**Lecturer:** Here is the problem. A model of Si-doped GaAs is annealed at 1100 K in an ambient that fixes the gallium chemical potential $\mu$. Silicon supplies a net ionised donor concentration $N$ = 6 × 10¹⁷ cm$^{-3}$. The assumed intrinsic carrier concentration is $n_i$ = 2 × 10¹⁷ cm$^{-3}$. Gallium moves by neutral defects, triply negative vacancies and triply positive interstitials. Their assumed contributions to the self-diffusivity at $n=n_i$ are:

| Contribution | Value (cm$^2$/s) |
|---|---|
| $D_0$, neutral | 10⁻¹⁷ |
| $D_{3-}$, vacancies | 4 × 10⁻¹⁷ |
| $D_{3+}$, interstitials | 10⁻¹⁸ |

(a) Find the gallium self-diffusivity $D$ and compare it with that of the undoped crystal. (b) Find the net doping that makes $D$ smallest, and the smallest $D$.

Carriers obey Boltzmann statistics, defects are dilute and in equilibrium, and their charge is left out of the charge balance. Doping leaves defect levels fixed relative to the band edges.

**Student:** I object already. Each neutral vacancy that takes up three electrons is one neutral vacancy fewer. So doping must lower the neutral concentration.

**Lecturer:** It would if the total number of vacancies were fixed. Here the crystal exchanges gallium with the ambient until each species reaches equilibrium. Let a defect hold $r$ extra electrons, with $r$ negative for a positive defect. Forming it removes $\nu$ gallium atoms: $\nu=1$ for a vacancy, $\nu=-1$ for an interstitial. The atoms go to a reservoir at $\mu$, and the electrons come from one at $E_F$. Hence

$$C_r\propto\exp\left[-\frac{G_r+\nu\mu-rE_F}{k_BT}\right],$$

where $G_r$ is the free-energy change of the crystal itself, without the configurational entropy of placing the defect. For $r=0$, $E_F$ drops out.

**Student:** And the charged ones?

**Lecturer:** Divide by the value at the intrinsic Fermi level $E_i$. Since $n\propto\exp(E_F/k_BT)$ on an energy scale fixed to the band edges,

$$\frac{C_r}{C_r^{\,i}}=\exp\left[\frac{r(E_F-E_i)}{k_BT}\right]=\left(\frac{n}{n_i}\right)^r.$$

Each species contributes to $D$ in proportion to its concentration. Take its mobility and correlation factor as independent of doping. Then

$$D=\sum_r D_r\left(\frac{n}{n_i}\right)^r,$$

with $D_r$ the contribution at $n=n_i$. For charges from $+1$ to $-2$ this reads

$$D=D_0+D_+\frac{n_i}{n}+D_-\frac{n}{n_i}+D_=\left(\frac{n}{n_i}\right)^2.$$

For our model it reads

$$D=D_0+D_{3-}\left(\frac{n}{n_i}\right)^3+D_{3+}\left(\frac{n_i}{n}\right)^3.$$

**Student:** Fine. Each net donor gives one electron, so I put $n=N$.

**Lecturer:** You have dropped the holes. Neutrality says $n=p+N$, and Boltzmann statistics give $np=n_i^2$. So $n^2-Nn-n_i^2=0$, whose positive root is

$$n=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2}.$$

This gives $n$ = 6.61 × 10¹⁷ cm$^{-3}$ and $n/n_i$ = 3.30. The Fermi level lies $k_BT\ln(n/n_i)$ = 0.113 eV above $E_i$.

**Student:** That is close to my value.

**Lecturer:** Now cube it. You would get 27.0; the neutrality condition gives 36.0. The terms of $D$ are then:

- neutral: 10⁻¹⁷ cm$^2$/s
- triply negative: 1.44 × 10⁻¹⁵ cm$^2$/s
- triply positive: 2.78 × 10⁻²⁰ cm$^2$/s

Their sum is **$D$ = 1.45 × 10⁻¹⁵ cm$^2$/s**. In the undoped crystal $n=n_i$, and the three contributions add to 5.10 × 10⁻¹⁷ cm$^2$/s. Doping raises $D$ by a factor of **28.5**.

**Student:** For (b), surely the undoped crystal is slowest. Donors favour negative defects and acceptors favour positive ones.

**Lecturer:** That would need equal contributions at $n=n_i$. Put $y=(n/n_i)^3$ and complete the square:

$$D=D_0+2\sqrt{D_{3+}D_{3-}}+\left(\sqrt{D_{3-}\,y}-\sqrt{D_{3+}/y}\right)^2.$$

The square vanishes at $y=\sqrt{D_{3+}/D_{3-}}$, so

$$\frac{n}{n_i}=\left(\frac{D_{3+}}{D_{3-}}\right)^{1/6},\qquad D_{\min}=D_0+2\sqrt{D_{3+}D_{3-}}.$$

**Student:** What if the charged defects were singly charged?

**Lecturer:** Then $y=n/n_i$. With $D_==0$, the minimum is $D_0+2\sqrt{D_+D_-}$ at $n/n_i=\sqrt{D_+/D_-}$.

For our data $n/n_i$ = 0.541, which is below 1, so the crystal needs net acceptors. Their concentration is

$$N_A=p-n=n_i\left(\frac{n_i}{n}-\frac{n}{n_i}\right).$$

This gives **$N_A$ = 2.62 × 10¹⁷ cm$^{-3}$** and **$D_{\min}$ = 2.26 × 10⁻¹⁷ cm$^2$/s**.

**Student:** So the undoped crystal is not the slowest, because its vacancy term exceeds its interstitial term.

**Lecturer:** Yes. Lowering $n$ from $n_i$ first cuts the larger vacancy term by more than it adds to the interstitial term. At the minimum the two terms are equal.

The vacancy and interstitial curves cross on the acceptor side, at the doping where the total $D$ is smallest. The plot shows $D$ and its three terms against the net donor concentration $N$, negative for net acceptors, at 1100 K with $n_i$ = 2 × 10¹⁷ cm$^{-3}$ and the tabulated contributions held fixed.

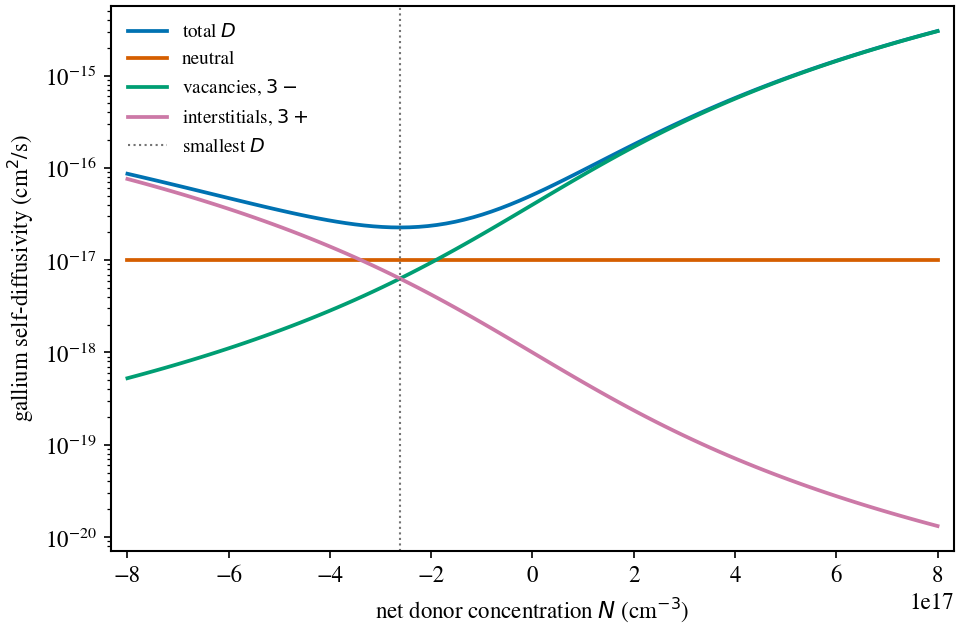

